# Reading charge, spacing and shear from a Coulomb stress

A metal line is modelled as point ions of charge $Ze$ on a body-centred cubic (bcc) lattice in a uniform neutralising background. The line may be sheared. A calculation returns the Coulomb energy and Coulomb stress of this model, and the task is to recover the charge, the lattice parameter and the shear.

## Conventions and data

Let $E$ be the energy per ion, $V$ the volume per ion and $\tilde e^2=e^2/(4\pi\varepsilon_0)$. The stress is

$$\sigma_{ab}=\frac1V\frac{\partial E}{\partial\varepsilon_{ab}},$$

positive in tension, so the pressure is $P=-\tfrac13\,\mathrm{tr}\,\sigma$. The mean normal stress is $\sigma_m=\tfrac13\,\mathrm{tr}\,\sigma=-P$.

These values were made for the exercise and rounded as data are. They hold the Coulomb part alone, and their standard uncertainties are independent:

- $E=$ −32.75 ± 0.02 eV per ion
- $\sigma_m=$ 106.8 ± 0.3 GPa
- $\sigma_{xy}=$ 1.31 ± 0.02 GPa

The unknowns are $Z$, the cubic lattice parameter $a$, and the shear $\gamma$ that moves a site from $(x,y,z)$ to $(x+\gamma y,\,y,\,z)$. The shear is assumed to lie between 0 and 0.1.

## Step 1: stress of a smooth charge density

For a number density with Fourier components $n(\mathbf G)$ in a cell of volume $V$, the Hartree energy is

$$E_H=\frac V2\sum_{\mathbf G\ne0}\frac{4\pi\tilde e^2|n(\mathbf G)|^2}{G^2}.$$

Let a homogeneous strain carry the density along. Then $Vn(\mathbf G)$ stays fixed, and $E_H$ depends on strain through $1/(VG^2)$. To first order,

$$\delta V=V\sum_a\varepsilon_{aa},\qquad \delta(G^2)=-2\sum_{ab}G_a\varepsilon_{ab}G_b .$$

Differentiation gives

$$\sigma^H_{ab}=\frac12\sum_{\mathbf G\ne0}\frac{4\pi\tilde e^2|n(\mathbf G)|^2}{G^2}\left(\frac{2G_aG_b}{G^2}-\delta_{ab}\right).$$

The trace of the bracket is $-1$, so $\mathrm{tr}\,\sigma^H=-E_H/V$.

## Step 2: stress of point ions

For point ions $|n(\mathbf G)|=Z/V$ at every $\mathbf G$. The terms then fall as $1/G^2$ while the number of vectors in a shell of fixed thickness grows as $G^2$, so the Hartree sum diverges. Ewald's method removes the self-energy and splits the rest with a parameter $\kappa>0$:

$$E=\frac{Z^2\tilde e^2}{2}\left[\sum_{\mathbf R\ne0}\frac{\mathrm{erfc}(\kappa R)}{R}+\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\kappa^2}}{G^2}-\frac{2\kappa}{\sqrt\pi}-\frac{\pi}{\kappa^2V}\right].$$

By Ewald's theorem the total does not depend on $\kappa$, so $\kappa$ may be held fixed during the strain. With $\delta R=\sum_{ab}R_a\varepsilon_{ab}R_b/R$,

$$\begin{aligned}V\sigma_{ab}=\frac{Z^2\tilde e^2}{2}\Bigg[&-\sum_{\mathbf R\ne0}\frac{R_aR_b}{R^2}\left(\frac{\mathrm{erfc}(\kappa R)}{R}+\frac{2\kappa}{\sqrt\pi}e^{-\kappa^2R^2}\right)\\&+\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\kappa^2}}{G^2}\left(\frac{2G_aG_b}{G^2}\left[1+\frac{G^2}{4\kappa^2}\right]-\delta_{ab}\right)+\frac{\pi\,\delta_{ab}}{\kappa^2V}\Bigg].\end{aligned}$$

The trace follows from scaling. Multiply all lengths by $\lambda$ and replace $\kappa$ by $\kappa/\lambda$, which leaves the total energy of the scaled lattice unaltered. Every term of $E$ then scales as $1/\lambda$. Since $V\,\mathrm{tr}\,\sigma=dE/d\ln\lambda$ at $\lambda=1$,

$$\mathrm{tr}\,\sigma=-\frac EV,\qquad P=\frac13\,\frac{E}{V},$$

whatever the value of $\kappa$.

## Step 3: volume from energy and mean stress

The trace relation contains neither $Z$ nor $\gamma$. A bcc cube holds two ions, and the shear preserves volume, so

$$V=\frac{a^3}{2}=-\frac{E}{3\sigma_m}.$$

The data give $V=$ 0.01638 nm³ and $a=$ 0.3200 nm.

## Step 4: shear from a stress ratio

The sheared lattice has

$$\mathbf R=a(x+\gamma y,\;y,\;z),\qquad \mathbf G=\frac{2\pi}{a}(h,\;k-\gamma h,\;l),$$

where $x,y,z$ are all integers or all half-odd, and $h,k,l$ are integers with an even sum. Define two dimensionless functions of $\gamma$:

$$u(\gamma)=\frac{aE}{Z^2\tilde e^2},\qquad t(\gamma)=\frac{aV\sigma_{xy}}{Z^2\tilde e^2}.$$

A further increment $d\gamma$ does work $V\sigma_{xy}\,d\gamma$ per ion, hence $t=du/d\gamma$. Charge and lattice parameter cancel in the ratio

$$q(\gamma)=\frac{\sigma_{xy}}{\sigma_m}=-\frac{3t(\gamma)}{u(\gamma)}.$$

The sums are evaluated with $\kappa a=$ 2. Integer components of $\mathbf R/a$ before shear, and the indices $h,k,l$, have magnitude at most 2; half-odd components have magnitude at most $3/2$.

The ratio of the given stresses is 0.01227. On the assumed interval the smallest slope $q'$ found numerically is 0.612. It is positive, so $q$ rises throughout and the equation has a single root there, $\gamma=$ 0.0200.

The plot below shows $q(\gamma)$ over the assumed interval of shear, with the sums evaluated at $\kappa a=$ 2. The curve rises almost in a straight line and crosses the horizontal line, the ratio of the given stresses, once, at the inferred shear marked by the vertical line.

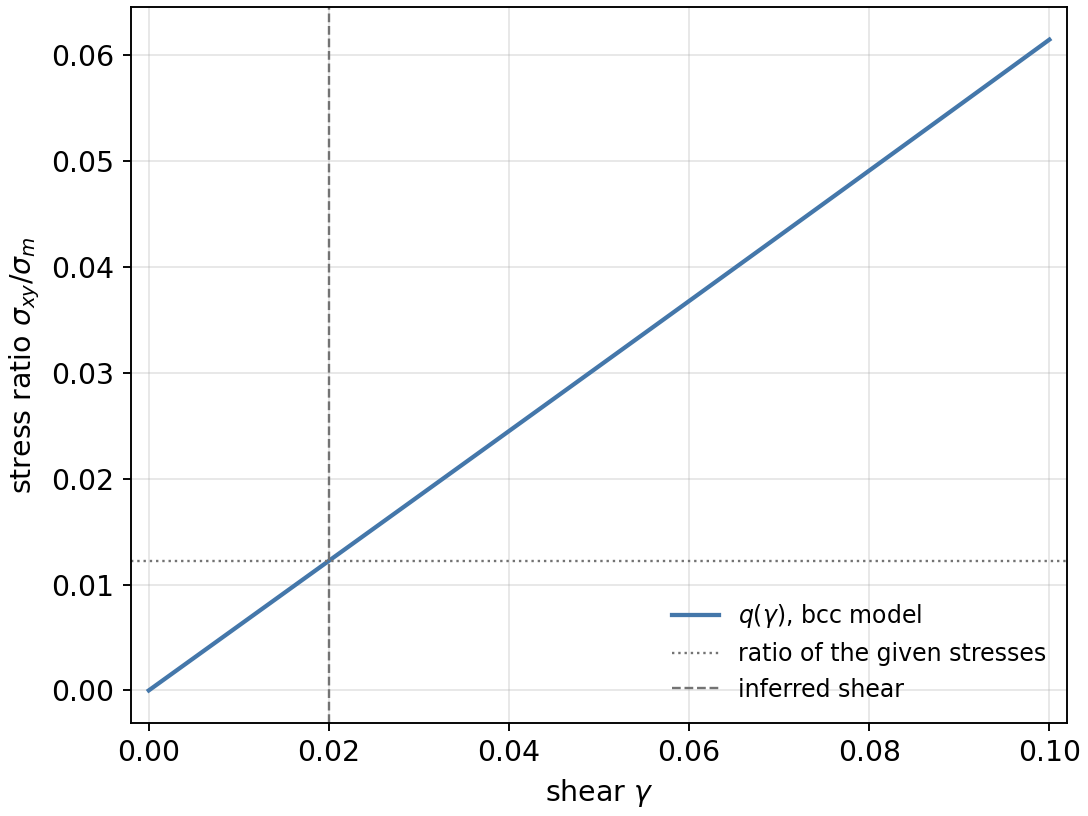

## Step 5: charge from the energy

At this shear $u=$ −1.81954, and

$$Z=\sqrt{\frac{aE}{\tilde e^2u(\gamma)}}=1.9998.$$

## Step 6: how data errors carry through

Take logarithmic differentials, with $d\ln|E|$ for the energy. Step 3 gives

$$d\ln a=\tfrac13\left(d\ln|E|-d\ln\sigma_m\right).$$

Differentiating $q(\gamma)=\sigma_{xy}/\sigma_m$ gives

$$d\ln\gamma=b\left(d\ln\sigma_{xy}-d\ln\sigma_m\right),\qquad b=\frac{q}{\gamma q'}.$$

For the charge,

$$d\ln Z=\tfrac12\left(d\ln|E|+d\ln a-\frac{t}{u}\,d\gamma\right).$$

Insert $t/u=-q/3$ and the two results above:

$$d\ln Z=\tfrac23\,d\ln|E|-\left(\tfrac16+c\right)d\ln\sigma_m+c\,d\ln\sigma_{xy},\qquad c=\frac{q^2}{6q'}.$$

Here $b=$ 1.00 and $c=$ 4.09 × 10⁻⁵. Write $r_E$, $r_m$ and $r_{xy}$ for the relative standard uncertainties of the three data. Independent errors add in quadrature:

$$\begin{aligned}\left(\frac{\delta a}{a}\right)^2&=\tfrac19\left(r_E^2+r_m^2\right),\\ \left(\frac{\delta\gamma}{\gamma}\right)^2&=b^2\left(r_{xy}^2+r_m^2\right),\\ \left(\frac{\delta Z}{Z}\right)^2&=\tfrac49r_E^2+\left(\tfrac16+c\right)^2r_m^2+c^2r_{xy}^2.\end{aligned}$$

The inferred parameters of the model are therefore

- $a=$ 0.3200 ± 0.0003 nm
- $\gamma=$ 0.0200 ± 0.0003
- $Z=$ 1.9998 ± 0.0012

## Step 7: using an integer charge

The integer nearest to the inferred charge is 2. It lies within the standard uncertainty of that charge, while the neighbouring integers lie more than 10 standard uncertainties away. If the charge is known to be an integer, give $Z$ this nearest value. The energy then fixes the lattice parameter without the volume relation:

$$a=\frac{Z^2\tilde e^2u(\gamma)}{E}=0.3200\ \text{nm}.$$

Its differential is

$$d\ln a=-d\ln|E|-2c\left(d\ln\sigma_{xy}-d\ln\sigma_m\right),$$

which gives an uncertainty of 0.0002 nm. This is smaller than the uncertainty from Step 3, because the error of $\sigma_m$ now enters with weight $2c$ instead of $\tfrac13$. The two values of $a$ differ by less than the Step 3 uncertainty, so the three data are consistent with a model ion of this integer charge.